FINITE-ARRAY PROTECTION AGAINST EROSION: PROBLEMS WITH SOLUTIONS

Conventions and premises

A long strip of parallel metal lines occupies −W/2 ≤ x ≤ W/2. Solid dielectric fills the field on both sides. The strip is unbounded along y, so every quantity depends on x alone. The metal density D is the fraction of strip area covered by metal, with 0 < D < 1.

The stage considered is overpolish: the dielectric tops are bare and the metal is slightly recessed. Four premises hold throughout.

(i) The recessed metal carries no load.
(ii) The pad averages the supporting area with the kernel k(x) = exp(−|x|/ℓ)/(2ℓ), where ℓ is the averaging length. The averaged supporting fraction is called A(x).
(iii) The pressure on the dielectric at x is p(x) = P₀/A(x), where P₀ is the nominal pressure.
(iv) The dielectric obeys Preston's law, rate = K·p·v, with the same coefficient K and sliding speed v everywhere.

R₀ = K·P₀·v is the rate on unpatterned dielectric. "Erosion" means the dielectric loss in the strip minus the loss in the far field.

PROBLEM 1. The weight of the strip

(a) Show that the kernel is normalised.
(b) Find the share f of the total weight that falls on the strip when the average is taken at its centre.

Solution

(a) The kernel is even, so its integral over all x is twice the integral over x > 0:

2 · ∫₀^∞ exp(−x/ℓ)/(2ℓ) dx = 1.

(b) At x = 0 the strip reaches a distance W/2 to each side:

f = 2 · ∫₀^(W/2) exp(−x/ℓ)/(2ℓ) dx = 1 − exp(−W/(2ℓ)).

The rest, 1 − f = exp(−W/(2ℓ)), falls on the field. The exponent contains the half-width, because the centre is W/2 away from the nearest field dielectric.

PROBLEM 2. From separate lines to a density

The strip consists of cells of pitch p. Each cell holds one metal line of width Dp in its middle. There are M cells on each side of x = 0, so W = 2Mp, and x = 0 lies in the middle of a dielectric space.

(a) Find the kernel weight of all the metal lines at x = 0.
(b) Show that it tends to D·f when p/ℓ → 0 at fixed W, and state the sign of the deviation at finite pitch.

Solution

(a) The line in cell j (j = 0, 1, …, M − 1) is centred at (j + ½)p. Together with its mirror image it has the weight

2 · ∫ exp(−x/ℓ)/(2ℓ) dx = 2 sinh(Dp/(2ℓ)) · exp(−(j + ½)p/ℓ),

where the integral runs over the width of the line. The sum over j is geometric:

Σ exp(−(j + ½)p/ℓ) = exp(−p/(2ℓ)) · [1 − exp(−Mp/ℓ)] / [1 − exp(−p/ℓ)]
= [1 − exp(−W/(2ℓ))] / [2 sinh(p/(2ℓ))].

The metal weight is therefore

f · sinh(Du)/sinh(u), with u = p/(2ℓ).

(b) For u → 0 the ratio sinh(Du)/sinh(u) tends to D, and the metal weight tends to D·f. For u > 0 the function sinh is strictly convex and vanishes at zero, so sinh(Du) < D·sinh(u). The density description thus overstates the metal weight at this point.

The same limit holds at any other x: the kernel is continuous, so its variation within a cell vanishes as p/ℓ → 0, and each cell contributes D times its own weight. From here on the strip is described by the density D.

PROBLEM 3. The averaged support across the strip

Find A(x) inside and outside the strip, and locate its minimum.

Solution

The local supporting fraction is 1 − D in the strip and 1 in the field. With a normalised kernel,

A(x) = 1 − D·w(x),

where w(x) is the weight of the strip seen from x.

Inside, |x| ≤ W/2, the strip extends W/2 + x to one side and W/2 − x to the other:

w(x) = ½[1 − exp(−(W/2 + x)/ℓ)] + ½[1 − exp(−(W/2 − x)/ℓ)]
= 1 − exp(−W/(2ℓ)) · cosh(x/ℓ).

Outside, |x| ≥ W/2, the whole strip lies on one side:

w(x) = ½[exp(−(|x| − W/2)/ℓ) − exp(−(|x| + W/2)/ℓ)]
= sinh(W/(2ℓ)) · exp(−|x|/ℓ).

At the edge both forms give the same value,

w(W/2) = ½[1 − exp(−W/ℓ)].

At a distance d outside the edge, w equals this edge value times exp(−d/ℓ).

Inside, cosh(x/ℓ) grows with |x|, so w falls from the centre to the edge. Outside, w falls further. Hence w is largest, and A smallest, at x = 0:

A(0) = 1 − D·f = (1 − D) + D·exp(−W/(2ℓ)).

The first term is the support in an unlimited array. The second is the support added by the field.

PROBLEM 4. The central dielectric rate

(a) Find the dielectric rate at the centre of the strip.
(b) Check the limits of a very narrow and a very wide strip.
(c) A candidate averages the rates instead of the support, taking R₀/(1 − D) in the strip and R₀ in the field. Show that this overstates the central rate.

Solution

(a) Premises (iii) and (iv) give R(x) = K·v·P₀/A(x) = R₀/A(x). At the centre,

R_c = R₀ / [1 − D(1 − exp(−W/(2ℓ)))].

By Problem 3 this is the highest dielectric rate in the layout.

(b) For W → 0 the bracket tends to 1 and R_c → R₀. The first-order rise is

R_c ≈ R₀ · [1 + D·W/(2ℓ)].

For W → ∞ the exponential vanishes and R_c → R₀/(1 − D). This agrees with the force balance of a uniform array, where the pressure p on the area fraction 1 − D must carry P₀: p·(1 − D) = P₀.

(c) The average of the rates is R₀·[(1 − f) + f/(1 − D)]. Subtracting R_c and using a common denominator gives

R₀ · D²·f·(1 − f) / [(1 − D)(1 − D·f)].

This is positive for 0 < D < 1 and 0 < f < 1. The pad averages the support, and the reciprocal is taken afterwards.

PROBLEM 5. Erosion and the protection factor

Overpolish lasts for a time t. The load-sharing rule and the supporting fractions stay unchanged during t.

(a) Find the erosion E_c at the centre.
(b) Compare it with the erosion E_∞ of an unlimited array of the same density.
(c) At which width does the erosion reach half of E_∞?

Solution

(a) The rates are constant in time, and the far field loses R₀·t. Therefore

E_c = (R_c − R₀)·t = R₀·t · D·f/(1 − D·f).

(b) For f → 1 this becomes E_∞ = R₀·t·D/(1 − D). The protection factor is

S = E_c/E_∞ = f·(1 − D)/(1 − D·f).

Since f < 1, the denominator exceeds 1 − D, and so S < f. The erosion is reduced by more than the share f of the kernel weight suggests.

(c) Setting S = ½ gives 2f(1 − D) = 1 − D·f, hence f = 1/(2 − D). Then exp(−W/(2ℓ)) = 1 − f = (1 − D)/(2 − D), and

W_½ = 2ℓ · ln[(2 − D)/(1 − D)].

The argument of the logarithm equals 1 + 1/(1 − D), which grows with D. A denser array must be wider before it reaches half of its own unlimited-array erosion.

PROBLEM 6. Layout limits from an erosion budget

The central erosion must not exceed E_lim. Find

(a) the largest width at fixed density,
(b) the largest density at fixed width.

Solution

Let q = E_lim/(R₀·t). The requirement D·f/(1 − D·f) ≤ q is equivalent to

D·f ≤ q/(1 + q).

(a) If D ≤ q/(1 + q), every width satisfies this, because f < 1. If D > q/(1 + q), solving for the exponential in f gives

W ≤ W_max = −2ℓ · ln{1 − q/[D(1 + q)]}.

(b) At fixed W the share f is fixed, and

D ≤ D_max = q/[(1 + q)·f].

If this bound is 1 or more, it imposes no restriction on D.

PROBLEM 7. A wide, dense copper bus region

A copper bus region is 800 µm wide and consists of lines at a pitch of 10 µm with metal density 0.8. Solid dielectric surrounds it. The model uses an assumed averaging length ℓ = 500 µm and an assumed blanket dielectric rate R₀ = 1 nm/s. Overpolish lasts 40 s. The erosion budget is 20 nm.

(a) Check that the density description serves at this pitch.
(b) Find the central rate and the central erosion.
(c) Find the extra dielectric loss at the edge of the bus and at a distance ℓ outside it.
(d) Decide whether the layout meets the budget. If it does not, give two remedies.

Solution

(a) With u = p/(2ℓ), Problem 2 replaces D by sinh(Du)/sinh(u). The relative change of D is 6.0 × 10⁻⁶, which is below one part in ten thousand. The density description is used below.

(b) The strip holds the share

f = 1 − exp(−W/(2ℓ)) = 0.551

of the kernel weight at its centre. The averaged support there is A(0) = 1 − D·f = 0.559, and the central rate is

R_c = R₀/A(0) = 1.79 nm/s.

An unlimited array of this density would give R₀/(1 − D) = 5 nm/s. Averaging the rates, the mistake of Problem 4(c), would give 3.20 nm/s.

The central erosion is

E_c = (R_c − R₀)·t = 31.5 nm,

against E_∞ = 160 nm for the unlimited array. The protection factor is S = 0.197. Half of E_∞ would be reached at a width of 1790 µm, which is more than the width of this bus.

(c) At the edge w = ½[1 − exp(−W/ℓ)] = 0.399. At a distance ℓ outside, w is smaller by the factor exp(−1). The rates R₀/(1 − D·w) and the losses beyond that of the far field are:

Centre of the bus: 1.79 nm/s, extra loss 31.5 nm
Edge of the bus: 1.47 nm/s, extra loss 18.8 nm
Distance ℓ outside: 1.13 nm/s, extra loss 5.32 nm
Far field: 1 nm/s, extra loss 0 nm

The field dielectric beside the bus thus loses more than the far field.

(d) The central erosion exceeds the budget. With q = E_lim/(R₀·t) = 0.500, the limit on the product D·f is q/(1 + q) = 0.333. The density of the bus lies above this value, so the width matters. The two remedies are:

Narrower bus at the same density: W ≤ W_max = 539 µm.

Lower density at the same width: D ≤ D_max = 0.605. At the given pitch this means copper lines no wider than 6.05 µm.

Both remedies bring the product D·f down to q/(1 + q), and either one makes the central erosion equal to the budget when its bound is reached. These numbers belong to the model with the assumed ℓ and R₀.

The central erosion rises with the strip width at each density, and more steeply for a denser array. The curves show E_c against W for three densities, with ℓ = 500 µm, R₀ = 1 nm/s and t = 40 s held fixed. At the bus density D = 0.8 the curve crosses the budget at W_max, below the actual width, while the curve for the lowest density stays under the budget throughout.

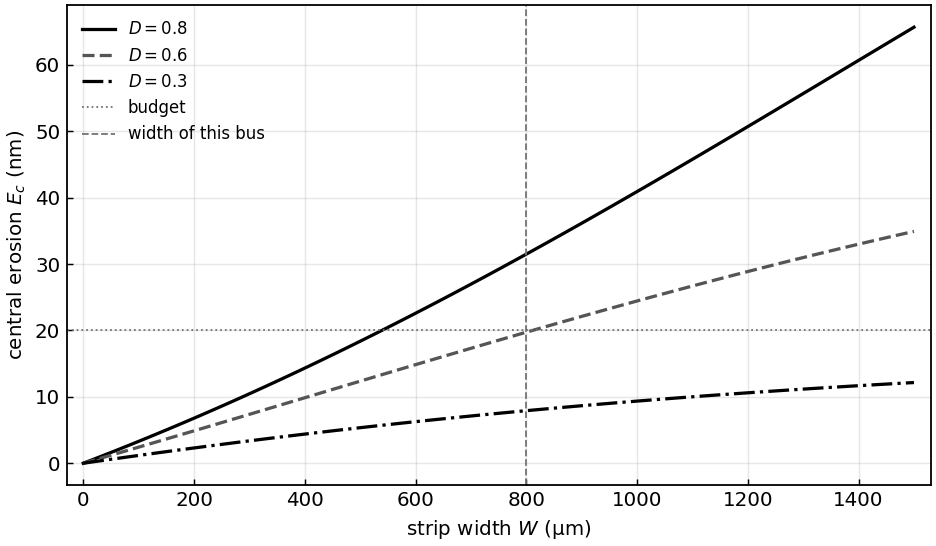

Final result: under premises (i) to (iv), and with a pitch much smaller than ℓ, the dielectric at the centre of a long strip is removed at the rate

R_c = R₀ / [1 − D(1 − exp(−W/(2ℓ)))].